# At what fluence does adiabatic laser heating run away in a model of GaAs at 880 nm?

A laser pulse of wavelength $\lambda$ = 880 nm and duration $\tau$ = 5 ns, with constant intensity during the pulse, falls at normal incidence on a thick GaAs wafer at $T_0$ = 300 K. The band gap at this temperature is $E_{g0}$ = 1.42 eV (compiled value, Wing 2021), just above the photon energy $E$. I model the absorption coefficient by an exponential edge that moves with the temperature rise $\theta=T-T_0$:

$$\alpha=\alpha_g\exp\!\left(\frac{E-E_g}{E_U}\right),\qquad E_g=E_{g0}-\beta\theta .$$

The remaining parameters are assumed round values, so the results belong to this model of the wafer.

| Assumed parameter | Value |
|---|---|
| Absorption coefficient at the gap, $\alpha_g$ | 8000 cm⁻¹ |
| Width of the edge, $E_U$ | 7 meV |
| Gap shrinkage per kelvin, $\beta$ | 0.5 meV/K |
| Heat capacity per volume, $C$ | 1.7 J cm⁻³ K⁻¹ |
| Reflectance, $R$ | 0.3 |

All five are constant. Absorbed light turns into heat at once and where it is absorbed, and there is no heat diffusion.

1. How does the surface temperature depend on fluence, and at what fluence does it diverge?
2. What is the surface rise for an incident fluence of 15 mJ/cm²?
3. What is the depth profile, and how can a finite energy give an infinite temperature?
4. What happens at an incident 30 mJ/cm², first with the law above and then if $\alpha$ stays at $\alpha_g$ once the gap has reached the photon energy?

---

## Answer

Heating lowers the gap, the lower gap raises the absorption, and the higher absorption speeds up the heating. Without diffusion this feedback can be integrated in closed form. Until the last step of part 4, I take the exponential law to hold at every temperature, including those at which $E_g<E$.

### The absorption law

The photon energy is $E=hc/\lambda$ = 1.409 eV, which lies below the initial gap by $\delta=E_{g0}-E$ = 11.1 meV. Inserting the moving gap into the absorption law gives

$$\alpha(\theta)=\alpha_0\,e^{\theta/T_s},\qquad \alpha_0=\alpha_g e^{-\delta/E_U},\qquad T_s=\frac{E_U}{\beta}. \tag{1}$$

Here $\alpha_0$ is the absorption coefficient before the pulse, and $T_s$ is the temperature rise that multiplies it by $e$. With the data,

$T_s$ = (7 meV)/(0.5 meV/K) = 14 K,

$\alpha_0$ = (8000 cm⁻¹) × exp(−11.1 meV / 7 meV) = 1640 cm⁻¹.

The initial absorption length is $1/\alpha_0$ = 6.09 µm.

### 1. Surface rise and runaway fluence

Let the wafer fill $z>0$ and let the pulse start at $t=0$. The intensity $I(z,t)$ obeys the Beer–Lambert law, and the absorbed power heats the material locally:

$$\frac{\partial I}{\partial z}=-\alpha(\theta)\,I,\qquad C\,\frac{\partial\theta}{\partial t}=\alpha(\theta)\,I. \tag{2}$$

Define the fluence that has passed depth $z$ up to time $t$,

$$\Phi(z,t)=\int_0^t I(z,t')\,dt' .$$

Its surface value $F=\Phi(0,t)$ is the transmitted fluence, which is $1-R$ times the incident fluence.

At fixed depth the second equation of (2) separates into $C\,d\theta/\alpha(\theta)=I\,dt=d\Phi$. Starting from $\theta=0$,

$$\Phi=C\int_0^{\theta}\frac{d\theta'}{\alpha(\theta')}=\frac{CT_s}{\alpha_0}\left(1-e^{-\theta/T_s}\right). \tag{3}$$

Solving at $z=0$ for the surface rise $\theta_s$ gives

$$\boxed{\;\theta_s=-T_s\ln\!\left(1-\frac{F}{F_c}\right),\qquad F_c=\frac{CT_s}{\alpha_0}\;} \tag{4}$$

for $0\le F<F_c$. The pulse shape and duration have dropped out, because time entered through $I\,dt$ alone.

The rise diverges as $F\to F_c$. Equation (3) shows why: each further kelvin costs a fluence $C/\alpha(\theta)$, and these costs fall exponentially, so their sum up to infinite temperature is finite. Numerically,

$F_c$ = (1.7 J cm⁻³ K⁻¹)(14 K)/(1640 cm⁻¹) = **14.5 mJ/cm²**.

The corresponding incident fluence is $F_c/(1-R)$ = **20.7 mJ/cm²**.

By (1), $F_c$ is proportional to $e^{\delta/E_U}$. Widening the distance between gap and photon energy by $E_U\ln 2$ = 4.85 meV therefore doubles the runaway fluence.

### 2. The weaker pulse

The transmitted fluence is

$F_1$ = (1 − 0.3) × 15 mJ/cm² = 10.5 mJ/cm²,

so $F_1/F_c$ = 0.724. Equation (4) gives

$\theta_s$ = −(14 K) × ln(1 − 0.724) = **18.0 K**.

To separate out the feedback, expand (4) in powers of the fluence:

$$\theta_s=\frac{\alpha_0F}{C}\left(1+\frac{F}{2F_c}+\frac{F^2}{3F_c^2}+\dots\right).$$

The leading term is the rise for an absorption coefficient frozen at $\alpha_0$, here 10.1 K. The feedback multiplies it by 1.78. Setting that leading term equal to $T_s$ gives $F=F_c$, so runaway occurs at the fluence that would heat the surface by $T_s$ without feedback.

### 3. Depth profile and energy balance

The two equations (2) combine into $\partial I/\partial z=-C\,\partial\theta/\partial t$. Integrating over time gives

$$\frac{\partial\Phi}{\partial z}=-C\theta. \tag{5}$$

Write $y=\theta/T_s$ and $y_s=\theta_s/T_s$. Equation (3) holds at every depth and reads $\Phi=F_c(1-e^{-y})$. Substituting it into (5) and using $CT_s/F_c=\alpha_0$,

$$\frac{e^{-y}}{y}\,\frac{\partial y}{\partial z}=-\alpha_0. \tag{6}$$

In terms of the exponential integral $E_1(y)=\int_y^\infty (e^{-s}/s)\,ds$, the solution with $y=y_s$ at the surface is

$$\alpha_0z=E_1(y)-E_1(y_s). \tag{7}$$

The rise thus falls to half its surface value at the depth

$$z_{1/2}=\frac{E_1(y_s/2)-E_1(y_s)}{\alpha_0}.$$

For a weak pulse this tends to $(\ln 2)/\alpha_0$ = 4.22 µm. For the pulse of part 2 it is 1.70 µm. It tends to zero as $y_s\to\infty$, since both exponential integrals then vanish. The table follows the approach to runaway.

| $F/F_c$ | $F$ (mJ/cm²) | $\alpha_0F/C$ (K) | $\theta_s$ (K) | $z_{1/2}$ (µm) |
|---|---|---|---|---|
| 0.1 | 1.45 | 1.40 | 1.48 | 3.92 |
| 0.5 | 7.25 | 7 | 9.70 | 2.57 |
| 0.9 | 13.1 | 12.6 | 32.2 | 0.846 |
| 0.99 | 14.4 | 13.9 | 64.5 | 0.186 |

In the limit $F\to F_c$, equation (7) becomes $E_1(y)=\alpha_0z$. The function $E_1$ decreases monotonically from infinity to zero, so this equation has a finite solution $y$ at every $z>0$. The divergence is confined to the plane $z=0$.

The stored heat per area follows by changing the integration variable from $z$ to $y$ with (6):

$$\int_0^\infty C\theta\,dz=\frac{CT_s}{\alpha_0}\int_0^{y_s}e^{-y}\,dy=F_c\left(1-e^{-y_s}\right)=F .$$

It equals the transmitted fluence and tends to the finite value $F_c$. The surface temperature can grow without bound because the hottest layer becomes thinner as it heats.

### 4. The stronger pulse

Now the transmitted fluence is

$F_2$ = (1 − 0.3) × 30 mJ/cm² = 21 mJ/cm²,

which exceeds $F_c$. At constant intensity $F(t)=F_2t/\tau$, and (4) becomes

$$\theta_s(t)=-T_s\ln\!\left(1-\frac{t}{t_c}\right),\qquad t_c=\tau\,\frac{F_c}{F_2}.$$

With the unbounded exponential law, the solution ends during the pulse, at

$t_c$ = (5 ns)(14.5 mJ/cm²)/(21 mJ/cm²) = **3.45 ns**.

Now let $\alpha$ stay at $\alpha_g$ once the gap has reached the photon energy. The crossing occurs at a rise $\theta_x=\delta/\beta$ = 22.2 K. Up to that point (3) is unchanged, and $e^{-\theta_x/T_s}=\alpha_0/\alpha_g$, so the crossing takes the transmitted fluence

$$F_x=F_c\left(1-\frac{\alpha_0}{\alpha_g}\right).$$

This is 11.5 mJ/cm², delivered after 2.74 ns. Since $F_1<F_x$, the result of part 2 is the same for both absorption laws.

Beyond $F_x$ the surface obeys $C\,d\theta_s=\alpha_g\,dF$, and its rise is linear in the fluence:

$$\theta_s=\theta_x+\frac{\alpha_g\,(F-F_x)}{C},\qquad F\ge F_x .$$

At the end of the pulse,

$\theta_s$ = 22.2 K + (8000 cm⁻¹)(0.00947 J/cm²)/(1.7 J cm⁻³ K⁻¹) = **66.8 K**.

With the bounded absorption law the temperature is finite at every fluence. The scale $F_c$ then sets the transmitted fluence $F_x$ = 0.795 $F_c$ over which the surface heating per unit fluence increases from $\alpha_0/C$ to $\alpha_g/C$, a factor of 4.87.

The curves of surface rise against incident fluence for the two absorption laws part at 16.5 mJ/cm², where the rise reaches $\theta_x$ = 22.2 K. Beyond this point the bounded law continues along the tangent, while the exponential law diverges as the incident fluence approaches 20.7 mJ/cm² at the right edge of the plot. Both are drawn for $T_s$ = 14 K and $\alpha_0$ = 1640 cm⁻¹, and their height above the straight line for $\alpha$ frozen at $\alpha_0$ is the effect of the feedback.

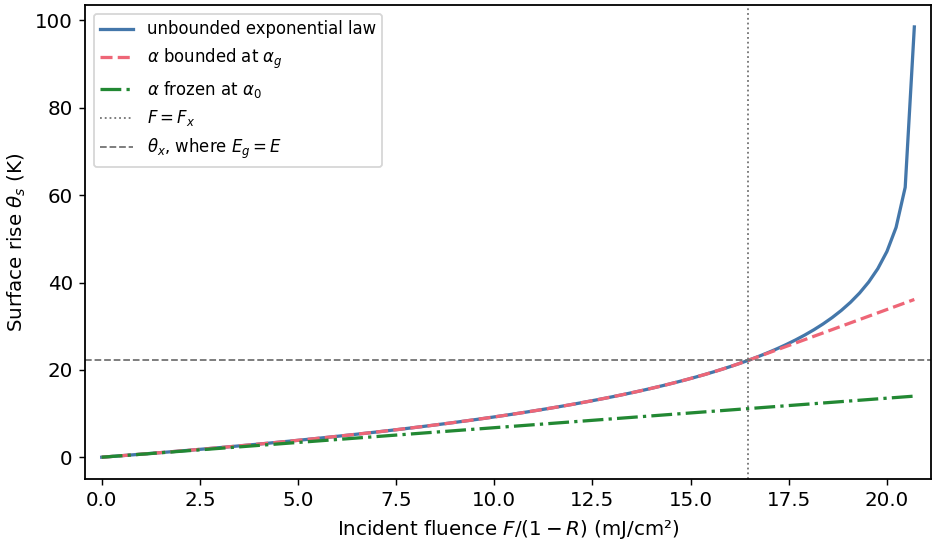

